Dear colleague,

You asked how high the InGaAlAs barriers should be to filter the electrons of a degenerate InGaAs host. In the model below, the best barrier top lies above the chemical potential by half of $e|S|T$, where $S$ is the Seebeck coefficient of the filtered structure. In a strongly degenerate host this height is a fixed multiple of $k_BT$. Here is the derivation, from premises to numbers.

## Premises and conventions

1. The superlattice is treated as a uniform effective medium with current along the growth axis $z$. The linearised Boltzmann equation holds with a relaxation time $\tau(E)$.
2. Energy $E$ is measured from the conduction-band edge of the host. The band is parabolic, isotropic and three-dimensional, with mass $m$, and $\tau\propto E^r$ with $r\ge-3/2$.
3. The barriers remove from conduction every carrier with total kinetic energy $E<E_b$, and leave the others unchanged.
4. The removed carriers stay in the wells and still count in the charge balance. The chemical potential $\mu$, measured from the same band edge, therefore does not depend on $E_b$.

The carrier charge is $q$, with $q=-e$ for electrons. I write
$$x=\frac{E}{k_BT},\quad b=\frac{E_b}{k_BT},\quad \eta=\frac{\mu}{k_BT},\quad y=b-\eta .$$
Thus $y$ is the height of the barrier top above the chemical potential, in units of $k_BT$.

## From the Boltzmann equation to two integrals

Let $\tilde\mu$ be the electrochemical potential and $\mathcal E=-(1/q)\,d\tilde\mu/dz$ the effective field. The local equilibrium function $f_0$ depends on position through $\tilde\mu$ and $T$. Its gradient at fixed total energy is
$$\frac{\partial f_0}{\partial z}=\left(-\frac{\partial f_0}{\partial E}\right)\left[\frac{d\tilde\mu}{dz}+\frac{E-\mu}{T}\frac{dT}{dz}\right].$$
In the steady state the deviation from equilibrium is $f_1=-\tau v_z\,\partial f_0/\partial z$, so
$$f_1=\tau v_z\left(-\frac{\partial f_0}{\partial E}\right)\left[q\mathcal E-\frac{E-\mu}{T}\frac{dT}{dz}\right].$$
Multiplying by $qv_z$ and summing over states with density $g(E)$ gives the current density
$$J=\int_0^\infty \Sigma(E)\left(-\frac{\partial f_0}{\partial E}\right)\left[\mathcal E-\frac{E-\mu}{qT}\frac{dT}{dz}\right]dE,\qquad \Sigma=q^2\tau\langle v_z^2\rangle g .$$
Here $\langle v_z^2\rangle=2E/(3m)$ is the average over directions, and $g\propto E^{1/2}$. Together with $\tau\propto E^r$ this yields
$$\Sigma(E)=\Sigma_0x^s,\qquad s=r+\tfrac32\ge0 .$$
The third premise replaces $\Sigma$ by zero below $E_b$. For Fermi statistics,
$$-k_BT\frac{\partial f_0}{\partial E}=w(x-\eta),\qquad w(u)=\frac{e^{-u}}{(1+e^{-u})^2}.$$
Define
$$I_0(b)=\int_b^\infty x^s\,w(x-\eta)\,dx,\qquad I_1(b)=\int_b^\infty x^s(x-\eta)\,w(x-\eta)\,dx .$$
The conductivity is $J/\mathcal E$ at uniform temperature. The Seebeck coefficient is $\mathcal E/(dT/dz)$ at $J=0$. Hence
$$\sigma=\Sigma_0I_0(b),\qquad S=\frac{k_B}{q}\,\frac{I_1(b)}{I_0(b)} .$$

## Boltzmann statistics

Since $w(u)=e^{-u}(1+e^{-u})^{-2}$, replacing $w(u)$ by $e^{-u}$ is justified for all conducting carriers when $e^{-y}\ll1$. For the unfiltered host the condition is $e^{\eta}\ll1$, which implies the first one because $b\ge0$. With the upper incomplete gamma function $\Gamma(a,b)=\int_b^\infty x^{a-1}e^{-x}dx$,
$$I_0=e^\eta\,\Gamma(s+1,b),\qquad I_1=e^\eta\left[\Gamma(s+2,b)-\eta\,\Gamma(s+1,b)\right].$$
Dividing by the unfiltered conductivity $\sigma_0=\Sigma_0e^\eta\Gamma(s+1)$, we obtain
$$\boxed{\frac{\sigma}{\sigma_0}=\frac{\Gamma(s+1,b)}{\Gamma(s+1)},\qquad S=\frac{k_B}{q}\left[\frac{\Gamma(s+2,b)}{\Gamma(s+1,b)}-\eta\right]}$$
Integration by parts gives $\Gamma(s+2,b)=(s+1)\Gamma(s+1,b)+b^{s+1}e^{-b}$. The Seebeck coefficient can then be read as
$$S=\frac{k_B}{q}\left[s+1-\eta+\frac{b^{s+1}e^{-b}}{\Gamma(s+1,b)}\right],$$
where the last term is the gain from filtering.

## The condition for the best power factor

Return to Fermi statistics. The power factor is
$$P=S^2\sigma=\Sigma_0\left(\frac{k_B}{q}\right)^2\frac{I_1^2}{I_0}.$$
Write $p(x)=x^sw(x-\eta)$. The lower limit of the integrals gives $I_0'=-p(b)$ and $I_1'=-y\,p(b)$, so
$$\frac{d}{db}\frac{I_1^2}{I_0}=p(b)\,\frac{I_1}{I_0}\left[\frac{I_1}{I_0}-2y\right].$$
To turn this into a maximum condition we need two signs.

**The sign of $I_1$.** If $\eta\le0$, the integrand of $I_1$ is positive for $x>0$. If $\eta>0$, start at $b=0$, put $u=x-\eta$ and pair $u$ with $-u$:
$$I_1(0)=\int_0^\eta u\,w(u)\left[(\eta+u)^s-(\eta-u)^s\right]du+\int_\eta^\infty u\,w(u)(\eta+u)^s\,du>0 .$$
As $b$ grows to $\eta$, $I_1$ rises, because $I_1'=-y\,p(b)$ and $y<0$. For $b\ge\eta$ the integrand is positive again. Therefore $I_1>0$ for every $b\ge0$.

**The sign of the bracket.** Let $M(b)$ be the mean excess of $x$ over the cutoff among the conducting carriers,
$$M(b)=\frac{1}{I_0(b)}\int_b^\infty(x-b)\,p(x)\,dx=\frac{I_1}{I_0}-y .$$
The bracket equals $M-y$. I claim that $M$ does not increase with $b$:

- Both $s\ln x$ and $\ln w(x-\eta)$ are concave, so $\ln p$ is concave. Hence $p(x+t)/p(x)$ does not increase with $x$ for any $t\ge0$.
- Integrating over $t$ from 0 to infinity, $I_0(x)/p(x)$ does not increase with $x$ either.
- Integration by parts gives $\int_b^\infty(x-b)p\,dx=\int_b^\infty I_0(x)\,dx$. By the previous point this is at most $[I_0(b)/p(b)]\int_b^\infty p\,dx=I_0(b)^2/p(b)$.
- Therefore $M\le I_0/p$ at $x=b$. Differentiation of $M$ gives $M'=pM/I_0-1\le0$.

The bracket $M-y$ thus falls with a slope of at most $-1$, and it changes sign at most once.

For $\eta\ge0$ the bracket is positive at $b=\eta$, where $y=0$ and $M>0$, and it becomes negative for large $b$. The power factor then has one maximum, and it lies above $\mu$:
$$\boxed{E_b-\mu=\tfrac12\,e|S|T}$$
Here $S$ is the Seebeck coefficient at the optimum itself. Equivalently, the conducting carriers should exceed the barrier, on average, by as much as the barrier exceeds $\mu$.

The same argument applies to the Boltzmann formulas with $\eta<0$, where $p\propto x^se^{-x}$. At $b=0$ the bracket is then $s+1+\eta$. If $\eta\le-(s+1)$, every barrier lowers the power factor. So a sufficiently nondegenerate host gains nothing from this filter.

## The strongly degenerate host

Now let $\eta\to\infty$ at fixed $y$. In the integrals put $x=\eta+u$ and take out the factor $\eta^s$. The remaining weight $(1+u/\eta)^s$ tends to 1, and for $\eta\ge1$ it is bounded by $(1+|u|)^s$. The product of this bound with $w$ is integrable, so dominated convergence lets us take the limit inside the integrals. We need
$$K_0(y)=\int_y^\infty w\,du=\frac{1}{e^y+1},\qquad K_1(y)=\int_y^\infty u\,w\,du=\frac{y}{e^y+1}+\ln(1+e^{-y}).$$
The second integral follows by parts from the first. The optimum condition $K_1/K_0=2y$ becomes
$$y=(1+e^{y})\ln(1+e^{-y}).$$
The logarithm of $w$ is concave too, so the difference $K_1/K_0-2y$ falls with a slope of at most $-1$ and has a single zero $y_\infty$. Because the finite-$\eta$ brackets are also decreasing and converge at each $y$, their zeros converge to $y_\infty$. Numerically, $y_\infty=$ 1.145, that is,
$$E_b-\mu\to y_\infty k_BT .$$
This is the statement that the barrier top should lie of order $k_BT$ above the chemical potential. The exponent $s$ has dropped out.

In the same limit $\sigma_0\to\Sigma_0\eta^s$, because $\int w\,du=1$ over the whole line. Inserting $K_1=2yK_0$ gives the best power factor
$$P_{\max}\to\sigma_0\left(\frac{k_B}{e}\right)^2\frac{4y_\infty^2}{e^{y_\infty}+1},$$
whose last factor is 1.27.

At finite $\eta>0$ and $s>0$ the optimum lies somewhat higher than $y_\infty$. The weight $(\eta+u)^s$ increases with $u$, so it raises the mean of $u$ above the cutoff. The bracket is then still positive at $y_\infty$, and its zero lies beyond.

## Numbers for an InGaAs/InGaAlAs model superlattice

Take $T=$ 300 K. As assumed model parameters I use a chemical potential 150 meV above the InGaAs band edge, a scattering exponent $r=-1/2$ (hence $s=1$), and an unfiltered conductivity of 200000 S/m along the growth axis. The thermal energy is 25.9 meV, and $\eta=$ 5.80.

For $s=1$ the factor $x=\eta+u$ splits the integrals into
$$I_0=\eta K_0+K_1,\qquad I_1=\eta K_1+K_2,$$
where $K_2=\int_y^\infty u^2w\,du$. Two integrations by parts and the series of the logarithm give
$$K_2(y)=\frac{y^2}{e^y+1}+2y\ln(1+e^{-y})-2\,\mathrm{Li}_2(-e^{-y}),$$
with the dilogarithm $\mathrm{Li}_2(z)=\sum_{k\ge1}z^k/k^2$ for $|z|\le1$. The optimum follows from
$$\frac{\eta K_1+K_2}{\eta K_0+K_1}=2y .$$
Its solution is $y=$ 1.27. The barrier top should therefore lie 32.7 meV above $\mu$, or 183 meV above the InGaAs band edge.

How much of the power factor is lost if the barrier top misses this height? The plot shows $S^2\sigma$ against $E_b$ for $s=1$, with $T=$ 300 K, $\mu=$ 150 meV and $\sigma_0=$ 200000 S/m held fixed. The power factor has a single, rounded maximum above $\mu$, and a barrier that reaches only to $\mu$ still gives a fraction 0.77 of the best value.

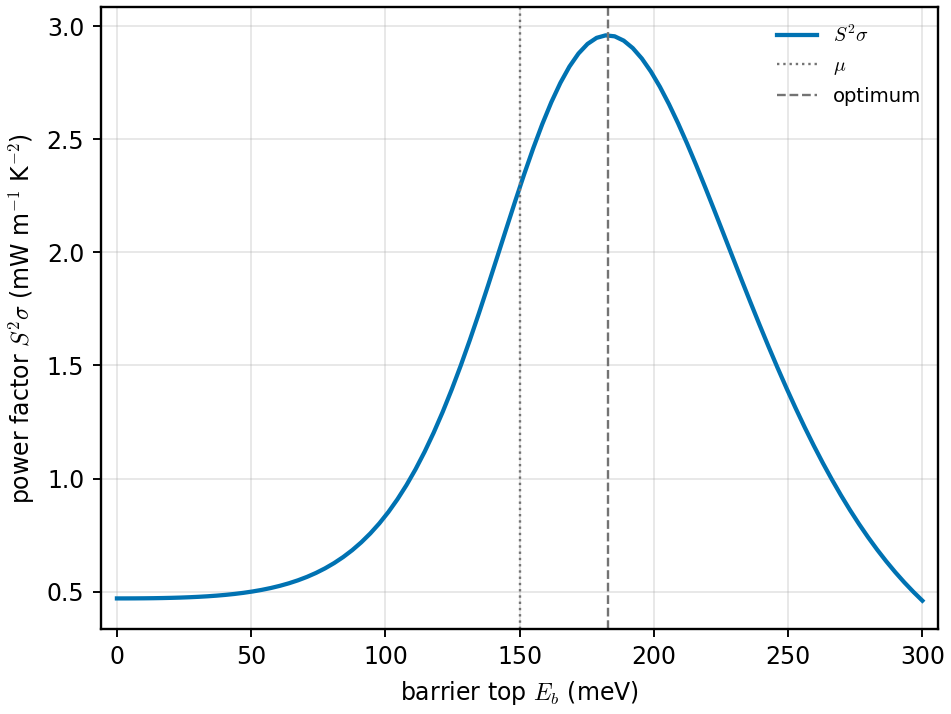

The table compares four cases at the same $\mu$. Conductivities follow from $\sigma=\sigma_0I_0(b)/I_0(0)$, and the signs are those for electrons.

| Barrier top | $E_b$ (meV) | $\sigma/\sigma_0$ | $S$ (µV/K) | $S^2\sigma$ (mW m⁻¹ K⁻²) |
|---|---|---|---|---|
| no filter | 0 | 1 | −48.5 | 0.470 |
| at $\mu$ | 150 | 0.619 | −136 | 2.29 |
| optimum | 183 | 0.310 | −218 | 2.96 |
| $3k_BT$ above $\mu$ | 228 | 0.0803 | −356 | 2.03 |

At the optimum the filter keeps a fraction 0.310 of the conductivity and multiplies the power factor by 6.29. Raising the barrier further still increases $|S|$, but the loss of conductivity then outweighs that gain. For this model superlattice, the barrier height to aim for is 183 meV.